# Sampling the impact parameter in an amorphous target

## Question

An ion moves through an amorphous target of atomic density $N$. A Monte Carlo program divides its track into straight free paths of length $L$ and lets the ion make one binary collision per free path.

(a) Find the probability law of the impact parameter $p$ and its upper limit $p_{\max}$.

(b) Derive the rule that turns a random number $R$, uniform on $(0,1)$, into an impact parameter. Specialise it to $L=N^{-1/3}$.

(c) Find the mean and the median of $p$, and show what goes wrong if $p=p_{\max}R$ is used instead.

(d) Extend the rule to a compound target.

(e) Find what the rule implies for the mean and the variance of the energy lost in collisions.

(f) Evaluate the rule for arsenic ions in a model oxide of composition SiO$_2$.

## Conventions and premises

The impact parameter $p\ge 0$ is the perpendicular distance between the target atom, at rest before the collision, and the straight line along which the ion approaches. The density $N$ counts atoms of all species per volume. The letter $P$ denotes a probability and $\langle\cdot\rangle$ a mean over the random draws.

1. **Homogeneous target.** The expected number of atoms in a region of volume $V$ is $NV$, wherever the region lies and however it is oriented. The region is chosen without knowledge of the atomic positions.
2. **One collision per free path.** Each free path of length $L$ contributes one collision, neither more nor fewer.
3. **Correct frequency up to a cut-off.** There is a length $p_{\max}$ such that, for every $b$ with $0\le b\le p_{\max}$, the expected number of simulated collisions with $p\le b$ per free path equals the expected number of atoms within the distance $b$ of that path. Collisions with $p>p_{\max}$ are not simulated.
4. **Independence.** The draws for different free paths are independent and follow the same law.

The atoms "within the distance $b$ of the path" are those in the right circular cylinder that has the path as its axis, the length $L$ and the radius $b$. Its flat ends lie at the two ends of the path, so the cylinders of successive collinear paths join without overlap.

## Solution to (a): the probability law

**Step 1: count the atoms.** The cylinder of radius $b$ has the volume $\pi b^2L$. By premise 1 the expected number of atoms in it is

$$
n(b)=\pi N L\,b^2 .
$$

**Step 2: turn the count into a probability.** By premise 2 the number of collisions with $p\le b$ on one free path is either 1, when the single collision has $p\le b$, or 0, when it does not. The expected value of such a number is

$$
1\cdot P(p\le b)+0\cdot P(p>b)=P(p\le b).
$$

By premise 3 this equals $n(b)$. The distribution function is therefore

$$
F(b)=P(p\le b)=\pi N L\,b^2,\qquad 0\le b\le p_{\max}.
$$

**Step 3: fix the cut-off.** No collision has $p>p_{\max}$, so the one collision falls in the range $0\le p\le p_{\max}$ with certainty. Hence $F(p_{\max})=1$, or

$$
\pi N L\,p_{\max}^2=1,\qquad p_{\max}=\frac{1}{\sqrt{\pi N L}} .
$$

The positive root is taken because $p$ is a distance. The cut-off is thus no free parameter: once $N$ and $L$ are chosen, premises 2 and 3 determine it. The cylinder of radius $p_{\max}$ has the volume $\pi p_{\max}^2L=1/N$, which is the volume per atom, and its expected content is one atom.

**Step 4: obtain the density.** Differentiation of $F$ gives the probability density

$$
f(p)=\frac{dF}{dp}=2\pi N L\,p=\frac{2p}{p_{\max}^2},\qquad 0\le p\le p_{\max},
$$

and $f(p)=0$ elsewhere. The density grows in proportion to $p$ because a ring of radius $p$ and width $dp$ has the area $2\pi p\,dp$.

**Step 5: add the azimuth.** By premise 1 the orientation of the region does not matter, so no direction around the path is preferred. The azimuth $\varphi$ of the target atom is accordingly drawn uniformly on $(0,2\pi)$ and independently of $p$. The probability per area in the plane perpendicular to the path is then

$$
\frac{f(p)}{2\pi p}=N L=\frac{1}{\pi p_{\max}^2}.
$$

It does not depend on position: the target atom is uniformly distributed over a disc of radius $p_{\max}$.

## Solution to (b): the sampling rule

**Step 6: invert the distribution function.** On $0\le p\le p_{\max}$ the function $F$ increases strictly from 0 to 1, so the equation $F(p)=R$ has one solution for each $R$ in $(0,1)$:

$$
\pi N L\,p^2=R
\quad\Longrightarrow\quad
\boxed{\,p=\sqrt{\frac{R}{\pi N L}}=p_{\max}\sqrt{R}\,}
$$

**Step 7: prove that the rule has the required law.** Let $0\le b\le p_{\max}$. Both sides of $\sqrt{R/(\pi NL)}\le b$ are non-negative, so squaring preserves the inequality, and

$$
P\!\left(\sqrt{\frac{R}{\pi N L}}\le b\right)=P\!\left(R\le \pi N L\,b^2\right)=\pi N L\,b^2 .
$$

The last equality uses $P(R\le r)=r$ for a uniform $R$ and $0\le r\le 1$. The condition on $r$ holds because $\pi NLb^2\le\pi NLp_{\max}^2=1$. The result is $F(b)$, as required.

**Step 8: insert the free path $L=N^{-1/3}$.** This choice gives $NL=N^{2/3}$, and therefore

$$
\boxed{\,p=\frac{N^{-1/3}}{\sqrt{\pi}}\sqrt{R},\qquad p_{\max}=\frac{N^{-1/3}}{\sqrt{\pi}}\,}
$$

Since $R<1$, the draws stay below $p_{\max}$ and approach it as $R\to1$. The disc has the area $\pi p_{\max}^2=N^{-2/3}=L^2$, the same as the face of a cube whose volume is $1/N$.

## Solution to (c): mean, median and a wrong rule

The mean follows from the density:

$$
\langle p\rangle=\int_0^{p_{\max}}p\,\frac{2p}{p_{\max}^2}\,dp
=\frac{2}{p_{\max}^2}\,\frac{p_{\max}^3}{3}=\frac{2}{3}\,p_{\max}.
$$

The median $p_{1/2}$ satisfies $F(p_{1/2})=1/2$, so

$$
\frac{p_{1/2}^2}{p_{\max}^2}=\frac12,\qquad p_{1/2}=\frac{p_{\max}}{\sqrt2}.
$$

Now suppose that the square root is forgotten and $p=p_{\max}R$ is used. Then

$$
P_{\text{wrong}}(p\le b)=P\!\left(R\le \frac{b}{p_{\max}}\right)=\frac{b}{p_{\max}},
$$

whereas the correct value is $b^2/p_{\max}^2$. The ratio of the two is

$$
\frac{P_{\text{wrong}}(p\le b)}{P(p\le b)}=\frac{p_{\max}}{b}.
$$

For $b<p_{\max}$ the wrong rule produces too many collisions with $p\le b$, and the excess factor grows without bound as $b\to0$. The wrong rule draws uniformly in the radius, while a homogeneous target requires a uniform draw in the area.

How does the missing square root distort the distribution of impact parameters? The plot shows $P(p\le b)$ for both rules against $b/p_{\max}$, a scaling in which the curves hold for every $N$ and $L$. Between the common end points the straight line of the wrong rule lies above the parabola of the correct one, and it reaches one half already at $b=p_{\max}/2$ instead of $p_{\max}/\sqrt2$.

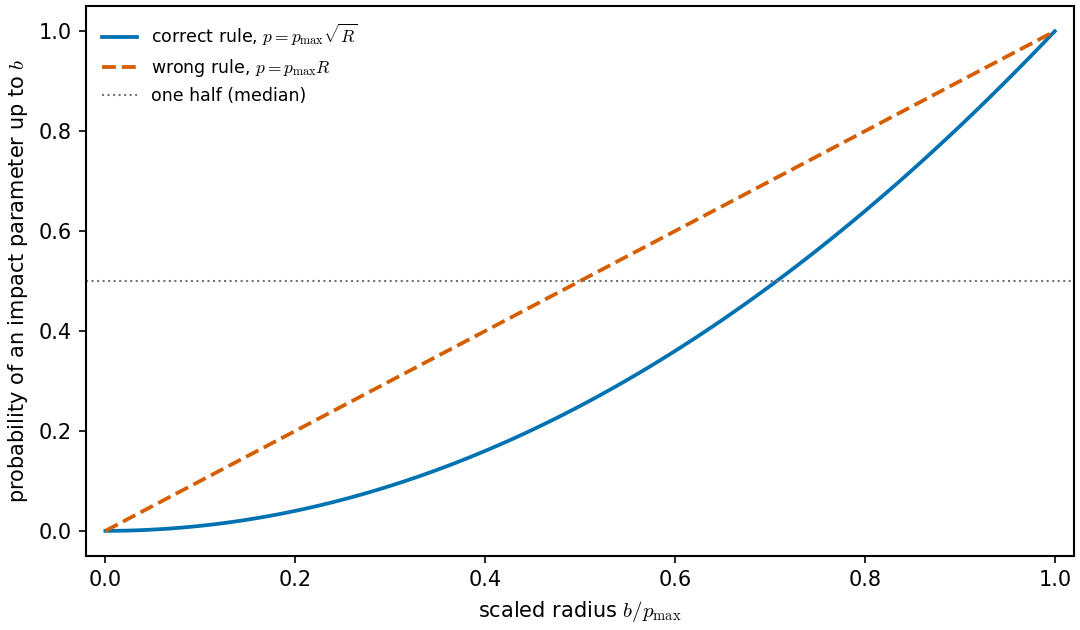

## Solution to (d): compound targets

Let species $i$ make up the fraction $x_i$ of all atoms, with $\sum_i x_i=1$, and let premises 1 and 3 hold for each species separately with the density $N_i=x_iN$. The cut-off $p_{\max}$ is common to all species.

The argument of steps 1 and 2, applied to species $i$, gives the joint probability that the partner is of species $i$ and that $p\le b$:

$$
P(i,\;p\le b)=\pi N_iL\,b^2=x_i\,\pi N L\,b^2=x_i\,F(b).
$$

Summation over $i$ returns $F(b)$ with the total density $N$. Setting $b=p_{\max}$ returns $P(i)=x_i$. The joint probability is the product of these two, so species and impact parameter are independent. The program therefore draws $p$ from the boxed rule with the total $N$ and selects the species with a second random number, using the probabilities $x_i$.

For SiO$_2$ the fractions are $x_{\text{Si}}=1/3$ and $x_{\text{O}}=2/3$. A second random number $R_2$ then selects silicon if $R_2<1/3$ and oxygen otherwise.

The density of formula units is $N/3$, and it must not replace $N$. At fixed $L$ this error enlarges $p_{\max}=1/\sqrt{\pi NL}$ by the factor $\sqrt3$. If $L$ is also recomputed as $(N/3)^{-1/3}$, then $p_{\max}=L/\sqrt\pi$ is enlarged by the factor $3^{1/3}$.

## Solution to (e): mean and variance of the energy loss

Let $T_i(p)\ge0$ be the energy that the ion transfers to an atom of species $i$ at impact parameter $p$. The ion energy is held fixed in $T_i$ over the track length considered. Define, for $k=1,2$,

$$
M_k=\sum_i x_i\,N\int_0^{p_{\max}}2\pi p\,T_i(p)^k\,dp ,
$$

where both integrals are taken to be finite.

**Step 9: the mean.** One collision transfers the energy $T$, whose moments follow from part (d) and the density $f$:

$$
\langle T^k\rangle=\sum_i x_i\int_0^{p_{\max}}T_i(p)^k\,2\pi N L\,p\,dp=L\,M_k .
$$

The mean collisional energy loss per path length is therefore

$$
\frac{\langle T\rangle}{L}=M_1=\sum_i x_i\,N\int_0^{p_{\max}}2\pi p\,T_i(p)\,dp .
$$

The factor $L$ has cancelled, and $L$ now enters through the upper limit $p_{\max}$ alone. If every $T_i(p)$ vanishes for $p>p_c$, then $M_1$ does not depend on $L$ as long as $p_{\max}\ge p_c$, which means

$$
L\le\frac{1}{\pi N p_c^2}.
$$

**Step 10: the variance with one collision per path.** After $m$ free paths the track length is $s=mL$. By premise 4 the variances of the $m$ losses add:

$$
\sigma_{\text{one}}^2=m\left(\langle T^2\rangle-\langle T\rangle^2\right)=m\left(LM_2-L^2M_1^2\right)=s\left(M_2-L\,M_1^2\right).
$$

**Step 11: the variance in a Poisson target.** For comparison, let the atoms be placed independently of one another, so that the number in any region follows a Poisson law. Consider a straight track of length $s$ on which every atom within the distance $p_{\max}$ causes a collision. The number $K$ of collisions then has the mean $\pi Np_{\max}^2s=s/L=m$ and, by the Poisson law, the variance $m$. Given $K$, the atoms are independent and uniform in the cylinder, so each impact parameter has the density $f$ and each species the probability $x_i$.

Given $K$, the total loss has the mean $K\langle T\rangle$ and the variance $K(\langle T^2\rangle-\langle T\rangle^2)$. The law of total variance adds the mean of the conditional variance to the variance of the conditional mean:

$$
\sigma_{\text{Poisson}}^2=m\left(\langle T^2\rangle-\langle T\rangle^2\right)+m\langle T\rangle^2=m\langle T^2\rangle=s\,M_2 .
$$

**Step 12: compare.** Both targets give the mean loss $sM_1$, but the variances differ by

$$
\sigma_{\text{Poisson}}^2-\sigma_{\text{one}}^2=s\,L\,M_1^2\ge0 .
$$

The difference arises because premise 2 replaces the random number $K$ by its mean $m$. If the transfers vanish beyond $p_c$ and $L\le1/(\pi Np_c^2)$, then $M_1$ does not depend on $L$, and at fixed $s$ the difference is proportional to $L$. Under these conditions a shorter free path leaves the mean unchanged and brings the variance closer to that of the Poisson target.

## Solution to (f): arsenic in a model oxide

The target is a homogeneous model oxide of composition SiO$_2$ with an assumed mean atomic density $N$ = 6.6 × 10²² cm$^{-3}$, silicon and oxygen atoms counted together. The free path is $L=N^{-1/3}$. Neither the mass, the charge nor the energy of the ion occurs in premises 1 to 4, so the sampled geometry for arsenic follows from $N$ and $L$. The properties of arsenic enter afterwards, through $T_i(p)$ and the scattering angle.

| Quantity | Formula | Value in nm |
|---|---|---|
| Free path | $L=N^{-1/3}$ | 0.247 |
| Upper limit | $p_{\max}=L/\sqrt\pi$ | 0.140 |
| Median | $p_{\max}/\sqrt2$ | 0.0987 |
| Mean | $2p_{\max}/3$ | 0.0931 |

**One complete draw.** Let the random numbers be $R$ = 0.36 for the impact parameter, $R_2$ = 0.2 for the species and $R_3$ = 0.6 for the azimuth.

- The impact parameter is $p=p_{\max}\sqrt R$ = 0.0838 nm.
- Since $R_2<1/3$, the partner is a silicon atom.
- The azimuth is $\varphi=2\pi R_3$, which is 216 degrees.

**Frequency of close collisions.** Let the arsenic ion complete 80 free paths, a track length of 19.8 nm, and let a collision count as close if $p\le b$ with $b$ = 0.02 nm. This $b$ lies below $p_{\max}$, so the expected number of close collisions is

$$
m\,\frac{b^2}{p_{\max}^2}=\pi N b^2\,(mL),
$$

which gives 1.64. The right-hand side is the expected number of atoms within the distance $b$ of the track, as premise 3 demands. The wrong rule $p=p_{\max}R$ would give $m\,b/p_{\max}$ = 11.5, too many by the factor $p_{\max}/b$ = 6.98.

**Result.** For the assumed density, each collision of the arsenic ion is sampled with $p=p_{\max}\sqrt R$ and $p_{\max}$ = 0.140 nm.